# Counter-current cascade rinse: the drag-out that leaves each tank

## Tanks, flows and conventions

Wafers leave a copper plating bath and pass through rinse tanks 1, 2, …, $N$ in that order. The liquid film on them carries a volume flow $D$ from the bath into tank 1, from each tank into the next, and out of tank $N$. Fresh water enters tank $N$ at volume flow $Q$ and overflows from tank to tank against the wafers, until it leaves tank 1 for the drain.

The premises are:

- Each tank is well mixed, and both the overflow and the film leave it at the tank's concentration.
- The transfer of wafers is averaged into a steady flow $D$, and the tank volumes are constant.
- Liquid volumes add, and no liquid evaporates.
- Dissolved copper is neither deposited, adsorbed nor precipitated in the tanks.
- The fresh water is free of copper, and the bath concentration $C_0$ is constant.

$C_n$ is the mass of dissolved copper per volume in tank $n$, and $R=Q/D$ with $D>0$ and $Q>0$. The quantity sought is the steady ratio $C_N/C_0$.

The example has three tanks. Its given conditions are $D=$ 0.5 cm³/s, $Q=$ 5 cm³/s and $C_0=$ 40 kg/m³, so $R=$ 10. The concentration in the last tank must not exceed 0.04 kg/m³.

## A wrong attempt

**This derivation is wrong, and so is its result.**

Copper enters tank $n$ with the film from tank $n-1$ and with the overflow from tank $n+1$. It leaves with the overflow from tank $n$. For three tanks, the steady balances are then

$$DC_0+QC_2=QC_1,\qquad DC_1+QC_3=QC_2,\qquad DC_2=QC_3 .$$

The third balance gives $C_2=RC_3$. The second gives

$$C_1=R(C_2-C_3)=R(R-1)C_3 ,$$

and the first gives

$$C_0=R(C_1-C_2)=R^2(R-2)C_3 .$$

The attempt therefore ends with

$$\frac{C_3}{C_0}=\frac{1}{R^2(R-2)}\qquad\textbf{(wrong)} .$$

For the example this predicts $C_3=$ 0.0500 kg/m³, which is above the limit.

## The symptom

Lower the water flow until $R=$ 2.1. The wrong formula now gives $C_3/C_0=$ 2.27, so the last rinse tank would hold more copper per volume than the plating bath. That is impossible, because under the premises each tank holds a mixture of bath liquid and copper-free water.

At $R=2$ the relation between $C_0$ and $C_3$ becomes $C_0=0$, which contradicts a bath that contains copper. For $0<R<2$ the predicted $C_3$ is negative.

A copper balance around the whole cascade exposes the fault at the example's own flow as well. Copper enters the cascade at the rate $DC_0$. It leaves at the rate $QC_1+DC_3$, through the drain and on the wafers. With the wrong concentrations, the outflow is 112.6 % of the inflow. A steady cascade that neither stores nor produces copper requires 100 %.

## The faulty line

The fault lies in the first set of balances, whose general form is

$$DC_{n-1}+QC_{n+1}=QC_n\qquad\textbf{(wrong)} .$$

The film that leaves tank $n$ carries copper away at the rate $DC_n$. The attempt counts this copper as an input to tank $n+1$, but it does not subtract it from tank $n$. Each tank thus acts as a copper source of strength $DC_n$. Adding the three wrong balances and then adding $DC_3$ to both sides gives

$$QC_1+DC_3=DC_0+D(C_1+C_2+C_3) .$$

The last term is the excess found in the overall balance.

The liquid balance fixes the missing term. Tank $n$ receives the volume flow $D+Q$. At constant volume it must also release $D+Q$, of which $D$ leaves on the wafers and $Q$ leaves as overflow. Both streams have concentration $C_n$, so the copper outflow is $(D+Q)C_n$.

## The mended derivation

Set $C_{N+1}=0$ to represent the fresh water. The balance for every tank $n=1,\dots,N$ is then

$$DC_{n-1}+QC_{n+1}=(D+Q)C_n .$$

Collecting the terms in $D$ on the left and those in $Q$ on the right gives

$$D(C_{n-1}-C_n)=Q(C_n-C_{n+1}) .$$

Define the concentration steps $\Delta_n=C_n-C_{n+1}$ for $n=0,\dots,N$. The balance becomes

$$\Delta_{n-1}=R\,\Delta_n .$$

The last step is $\Delta_N=C_N$, because $C_{N+1}=0$. Working back from it gives

$$\Delta_n=R^{N-n}C_N .$$

The sum of all steps from $n=0$ to $n=N$ telescopes to $C_0-C_{N+1}=C_0$. Hence

$$C_0=C_N\sum_{k=0}^{N}R^k .$$

For $R\neq1$ the geometric sum yields

$$\boxed{\frac{C_N}{C_0}=\frac{R-1}{R^{N+1}-1}}$$

At $R=1$ the sum has $N+1$ terms equal to 1, so $C_N/C_0=1/(N+1)$. This is also the limit of the boxed formula as $R\to1$.

Summing the steps from tank $n$ onwards gives the concentration in any tank, for $R\neq1$:

$$\frac{C_n}{C_0}=\frac{R^{N+1-n}-1}{R^{N+1}-1} .$$

The symptoms are gone. Every $\Delta_n$ is positive when $C_0>0$, so the concentration falls from each tank to the next and stays between 0 and $C_0$. The overall balance also closes: $RC_1$ equals $C_N\sum_{k=1}^{N}R^k$, and adding $C_N$ gives $C_0$. Multiplication by $D$ turns this into $QC_1+DC_N=DC_0$.

## The size of the error

For three tanks the correct result can be written as

$$\frac{C_3}{C_0}=\frac{1}{1+R+R^2+R^3} .$$

The two derivations give these copper concentrations at the example's flows:

| Tank | Correct, kg/m³ | Wrong, kg/m³ |
|---|---:|---:|
| 1 | 4.00 | 4.50 |
| 2 | 0.396 | 0.500 |
| 3 | 0.0360 | 0.0500 |

The slip overstates the concentration in the last tank by 38.9 %. It also reverses the verdict: the correct concentration meets the limit of 0.04 kg/m³, while the wrong one exceeds it.

For $R>2$, dividing the wrong result by the correct one gives

$$\frac{C_3^{\text{wrong}}}{C_3}=1+\frac{3R^2+R+1}{R^2(R-2)} .$$

The second term is positive, so the slip overstates $C_3$ throughout this range. As $R\to\infty$, the product of $R$ and the relative error tends to 3.

The error carries over to the water flow chosen for the rinse. To reach the limit $C_{\text{lim}}$ exactly, the correct flow ratio satisfies

$$1+R+R^2+R^3=\frac{C_0}{C_{\text{lim}}} ,$$

whereas the wrong derivation demands

$$R^2(R-2)=\frac{C_0}{C_{\text{lim}}} .$$

With $Q=RD$, the correct equation gives a fresh-water flow of 4.82 cm³/s, and the wrong one gives 5.36 cm³/s. The slip would raise the specified water flow by 11.1 %.

The plot below shows both results for $C_3$ against the fresh-water flow $Q$, with three tanks, $D=$ 0.5 cm³/s and $C_0=$ 40 kg/m³ held fixed. The wrong curve lies above the correct one throughout and reaches the limit only at a larger flow. Towards the lowest flows shown it even climbs past the bath concentration, while the correct curve stays below it.

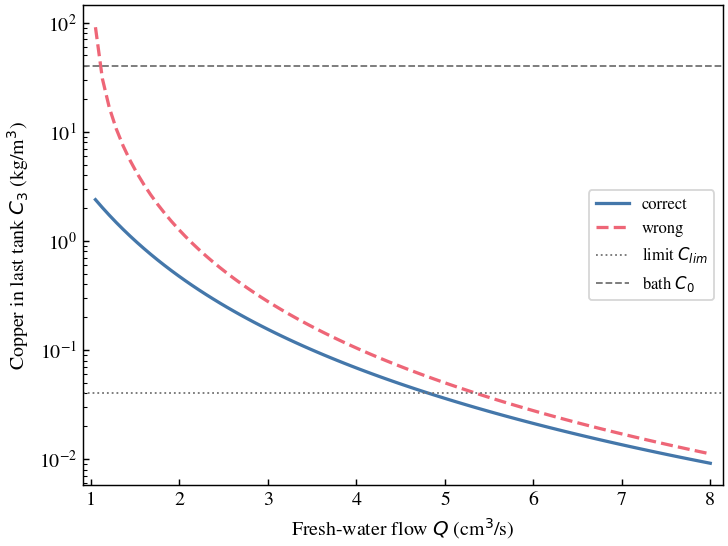

